## Premises and conventions

A planar wafer faces a plasma of uniform ion density $n_0$. A voltage step makes the wafer negative by $V>0$ relative to the plasma, and $V$ then stays constant. The sheath edge recedes from the wafer; its distance from the wafer at time $t$ is $s(t)$. The coordinate $x$ runs from the instantaneous edge ($x=0$) to the wafer ($x=s$). The field $E$ and the ion velocity are positive towards the wafer. SI units are used, $e$ is the elementary charge, and a dot denotes a time derivative.

The derivation rests on these premises:

1. The sheath contains singly charged ions of one species with mass $M$, and no electrons. No ions are created or lost within it.
2. Each collision is a charge transfer that leaves the new ion at rest. The mean free path $L$ does not depend on velocity, and $L\ll s$.
3. The ion velocity distribution at $x$ is the stationary one for the local field $E(x)$.
4. The field vanishes at the edge, $E(0)=0$.
5. The sheath is quasi-static: at each instant the ion current density $J$ is uniform across it.
6. The plasma ions ahead of the edge are at rest. There is no Bohm drift, so ions enter the sheath because the moving edge uncovers them.

Premises 5 and 6 are examined below, after the expansion law has been obtained.

## Drift velocity at constant mean free path

Let $f(v)$ be the distribution of ion velocities along $x$. In a uniform field, an ion with speed $|v|$ collides at the rate $|v|/L$ and is replaced by one at rest. The stationary kinetic equation is therefore

$$
\frac{eE}{M}\frac{df}{dv}=-\frac{|v|}{L}f+\frac{\delta(v)}{L}\int_{-\infty}^{\infty}|v'|f(v')\,dv'. \tag{1}
$$

For $v<0$ the nonzero solutions grow as $\exp[v^2/(2\sigma^2)]$ with $\sigma^2=eEL/M$. They cannot be normalised, so $f=0$ there. For $v>0$ the solution is

$$
f(v)=C\exp\left(-\frac{v^2}{2\sigma^2}\right),\qquad \sigma^2=\frac{eEL}{M}. \tag{2}
$$

The jump at $v=0$ must match the source term. The left side of (1) contributes $eEC/M$, and the source contributes $C\sigma^2/L=eEC/M$, so the condition is met. The drift velocity is the mean of $v$:

$$
u=\frac{\int_0^\infty v f\,dv}{\int_0^\infty f\,dv}
=\frac{\sigma^2}{\sigma\sqrt{\pi/2}}
=\sqrt{\frac{2eLE}{\pi M}}. \tag{3}
$$

With the abbreviation

$$
a=\frac{2eL}{\pi M}, \tag{4}
$$

this reads $u=\sqrt{aE}$. The drift velocity grows as the square root of the field because a stronger field also shortens the time between collisions.

The same distribution gives the mean energy of the ions that cross a plane. Weighting by the flux, one finds

$$
\langle \mathcal E\rangle
=\frac{\int_0^\infty \tfrac12Mv^2\,v f\,dv}{\int_0^\infty v f\,dv}
=M\sigma^2=eEL. \tag{5}
$$

## Field and current in the sheath

The ion density follows from $J=enu$. Poisson's equation becomes

$$
\frac{dE}{dx}=\frac{en}{\varepsilon_0}=\frac{J}{\varepsilon_0\sqrt{aE}}. \tag{6}
$$

Separation of the variables and integration from the edge, where $E=0$, give

$$
\frac23E^{3/2}=\frac{Jx}{\varepsilon_0\sqrt a},
\qquad
E(x)=\left(\frac{3Jx}{2\varepsilon_0\sqrt a}\right)^{2/3}. \tag{7}
$$

The sheath voltage is the integral of this field:

$$
V=\int_0^sE\,dx
=\frac35\left(\frac{3J}{2\varepsilon_0\sqrt a}\right)^{2/3}s^{5/3}. \tag{8}
$$

Raising (8) to the power $3/2$ and solving for $J$ yields the collisional space-charge law

$$
J=\kappa\,\varepsilon_0\sqrt{\frac{2eL}{\pi M}}\,\frac{V^{3/2}}{s^{5/2}},
\qquad
\kappa=\frac23\left(\frac53\right)^{3/2}. \tag{9}
$$

Equations (7) and (8) also fix the field profile in terms of the voltage:

$$
E(x)=E_w\left(\frac{x}{s}\right)^{2/3},
\qquad E_w=\frac{5V}{3s}. \tag{10}
$$

Here $E_w$ is the field at the wafer. By (5), the mean energy of the ions arriving there is

$$
\langle\mathcal E\rangle_w=\frac53\,eV\,\frac Ls. \tag{11}
$$

At fixed $V$ and $L$ this energy falls as the sheath expands.

The profile shows where premise 3 is justified. Over one mean free path the field changes by the relative amount $L(dE/dx)/E=2L/(3x)$, which is small for $x\gg L$. The layer $0<x<L$, to which the local drift law has been extended, holds the share $(L/s)^{2/3}$ of the sheath charge and the share $(L/s)^{5/3}$ of the voltage. Both shares vanish in the limit $L/s\to0$.

## Motion of the sheath edge

In a time $dt$ the edge recedes by $ds$ and uncovers $n_0\,ds$ ions per unit area. By premises 5 and 6 this supply equals the current in the sheath:

$$
en_0\dot s=J. \tag{12}
$$

Insertion of (9) gives

$$
\dot s=\frac{B}{s^{5/2}},
\qquad
B=\frac{\kappa\varepsilon_0\sqrt a\,V^{3/2}}{en_0}. \tag{13}
$$

Since $V$ is constant, $B$ is constant too. Multiplication by $s^{5/2}$ and integration from a starting thickness $s_i$ at $t=0$ give

$$
s^{7/2}=s_i^{7/2}+\frac72Bt. \tag{14}
$$

Thus $s^{7/2}$ grows linearly in time. Division by $t$ shows the late behaviour:

$$
\frac{s}{t^{2/7}}
=\left(\frac{s_i^{7/2}}t+\frac72B\right)^{2/7}
\longrightarrow
\left(\frac72B\right)^{2/7}
\qquad(t\to\infty). \tag{15}
$$

The starting thickness drops out of the limit, and $s$ approaches a law proportional to $t^{2/7}$.

### Starting from the matrix sheath

A definite starting value follows if the voltage rises before the ions move. The electrons are expelled and leave ions of uniform density $n_0$. Then $E=en_0x/\varepsilon_0$, and integration to the wafer gives $V=en_0s_0^2/(2\varepsilon_0)$. The thickness of this matrix sheath is

$$
s_0=\sqrt{\frac{2\varepsilon_0V}{en_0}}. \tag{16}
$$

Choosing $s_i=s_0$ is a further premise. It joins the uniform ion layer to the quasi-static sheath without resolving the transition between them. Equation (16) implies $\varepsilon_0V/(en_0)=s_0^2/2$, so that $B=\tfrac12\kappa s_0^2\sqrt{aV}$. Equation (14) takes the form

$$
s=s_0\left(1+\frac{t}{t_0}\right)^{2/7},
\qquad
t_0=\frac{2s_0^{7/2}}{7B}
=\frac{4}{7\kappa}\sqrt{\frac{s_0^3}{aV}}. \tag{17}
$$

Differentiation gives the edge speed

$$
\dot s=\frac{2s}{7(t+t_0)}. \tag{18}
$$

## Consistency of the quasi-static premise

An ion needs a finite time to cross the sheath. From (3) and (10), its drift velocity is $u=u_w(x/s)^{1/3}$ with $u_w=\sqrt{aE_w}$. The transit time in a stationary profile is

$$
\tau=\int_0^s\frac{dx}{u}=\frac{3s}{2u_w}. \tag{19}
$$

The charge per unit area in the sheath is $Q=\varepsilon_0E_w$, by Gauss's law and $E(0)=0$. In the stationary profile $Q=J\tau$. The ratio of the transit time to the expansion time $s/\dot s$ then follows from (12), (10) and (16):

$$
\eta=\frac{\tau\dot s}{s}
=\frac{Q}{en_0s}
=\frac{5\varepsilon_0V}{3en_0s^2}
=\frac56\left(\frac{s_0}{s}\right)^2. \tag{20}
$$

The quasi-static premise requires $\eta\ll1$. Expansion improves its consistency, since $\eta$ falls as $s^{-2}$.

Charge conservation shows the same ratio at work. The current $J_w$ reaching the wafer satisfies $\dot Q=en_0\dot s-J_w$. At constant voltage $Q=5\varepsilon_0V/(3s)$, hence $\dot Q=-\eta\,en_0\dot s$ and

$$
J_w=en_0\dot s\,(1+\eta). \tag{21}
$$

The currents at the edge and at the wafer therefore differ by the fraction $\eta$. Premise 5 sets them equal. An alternative closure identifies the current in (9) with $J_w$. It replaces (13) by

$$
s^{5/2}\left(1+\frac{5s_0^2}{6s^2}\right)\dot s=B. \tag{22}
$$

Integration from $s_0$ gives the time needed to reach the thickness $s$:

$$
t_w=t_0\left\{\left[\left(\frac s{s_0}\right)^{7/2}-1\right]
+\frac{35}{18}\left[\left(\frac s{s_0}\right)^{3/2}-1\right]\right\}. \tag{23}
$$

The second bracket grows more slowly than the first. Both closures consequently have the same late law (15), including its coefficient.

Time, in units of $t_0$, is the horizontal variable of the plot, which shows $s/s_0$ for both closures at constant $V$, starting from the matrix sheath, together with the late law $(t/t_0)^{2/7}$. The closure with the wafer current gives the thinner sheath throughout. Its curve crosses the late law and then approaches it from below, while the curve of (17) approaches it from above.

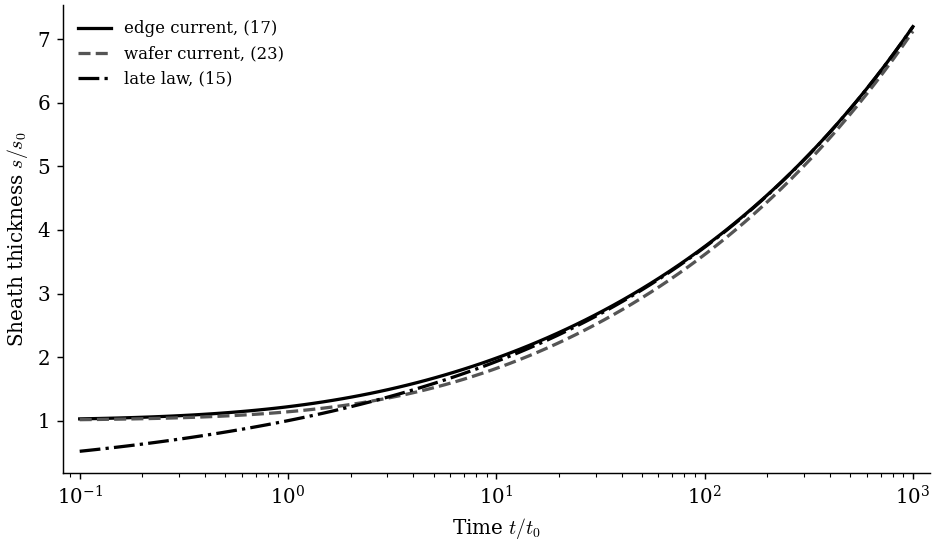

Ion conservation also gives the number of ions delivered to the wafer per unit area. All ions initially within the distance $s$ have either reached the wafer or remain in the sheath. With the profile (10) at the end of the pulse,

$$
D=n_0s-\frac Qe=n_0s(1-\eta). \tag{24}
$$

This count includes the ions of the initial matrix sheath.

## Effect of a drift towards the edge

Suppose instead that the plasma ions approach the edge at a constant speed $w>0$, with density $n_0$ at the edge. The supply of ions is then $n_0(\dot s_w+w)$, where $s_w(t)$ is the new edge position. Equation (13) becomes

$$
\dot s_w=\frac{B}{s_w^{5/2}}-w. \tag{25}
$$

This equation has a stationary thickness $(B/w)^{2/5}$, at which the drift supplies the whole current. The unlimited growth in (15) thus belongs to $w=0$.

The change at a finite time can be bounded. Equation (25) gives

$$
\frac{d}{dt}s_w^{7/2}=\frac72\left(B-ws_w^{5/2}\right)\le\frac72B.
$$

For equal starting values it follows that $s_w\le s$. Therefore $B/s_w^{5/2}\ge B/s^{5/2}=\dot s$, and (25) implies $\dot s_w\ge\dot s-w$. Integration yields

$$
s-wt\le s_w\le s. \tag{26}
$$

The drift changes the thickness by at most $wt$. Its neglect is justified while $wt\ll s$. For $t\gg t_0$, equation (18) turns this condition into $2w/(7\dot s)\ll1$. As a trial value for the drift, the illustration below uses the Bohm speed $w=\sqrt{k_BT_e/M}$, where $T_e$ is the electron temperature.

## Illustration: a pulsed hydrogen plasma

Consider a model hydrogen plasma at a pressure of 20 Pa, with a voltage step of 5000 V lasting 1 µs. The ions are taken to be H$_2^+$ with mass 2.016 amu. The assumed parameters are a gas temperature of 300 K, a plasma density of 10¹⁰ cm$^{-3}$, a charge-transfer cross-section $\sigma_{ct}$ of 10⁻¹⁵ cm$^2$, and an electron temperature, expressed as $k_BT_e$, of 0.1 eV. The last value represents a plasma whose electrons have cooled before the pulse. The results below are those of this model.

The ideal-gas density $p/(k_BT_g)$ gives the mean free path

$$
L=\frac{k_BT_g}{p\,\sigma_{ct}},
$$

which equals 2.07 mm. The coefficient in (9) is $\kappa$ = 1.43. Equations (16) and (17) give a matrix sheath of 7.43 mm and a time constant $t_0$ of 14.4 ns.

At the end of the pulse, equations (17), (18), (9), (11) and (24) give:

| Quantity | Value |
|---|---|
| Sheath thickness $s$ | 25.1 mm |
| Edge speed $\dot s$ | 7.07 km/s |
| Current density $J$ | 11.3 A/m$^2$ |
| Mean ion energy at the wafer | 688 eV |
| Ions delivered per unit area $D$ | 2.32 × 10¹⁰ cm$^{-2}$ |

The premises can be checked with the same numbers. The ratio $L/s$ is 0.0826, and the quasi-static ratio $\eta$ is 0.0732; both are below one tenth. With the alternative closure (23), the same thickness is reached after 1.15 µs instead of 1 µs.

The Bohm speed is 2.19 km/s, which is below the edge speed at the end of the pulse. By (26), including this drift would reduce the final thickness by at most 2.19 mm. The thickness with drift therefore lies between 22.9 mm and 25.1 mm.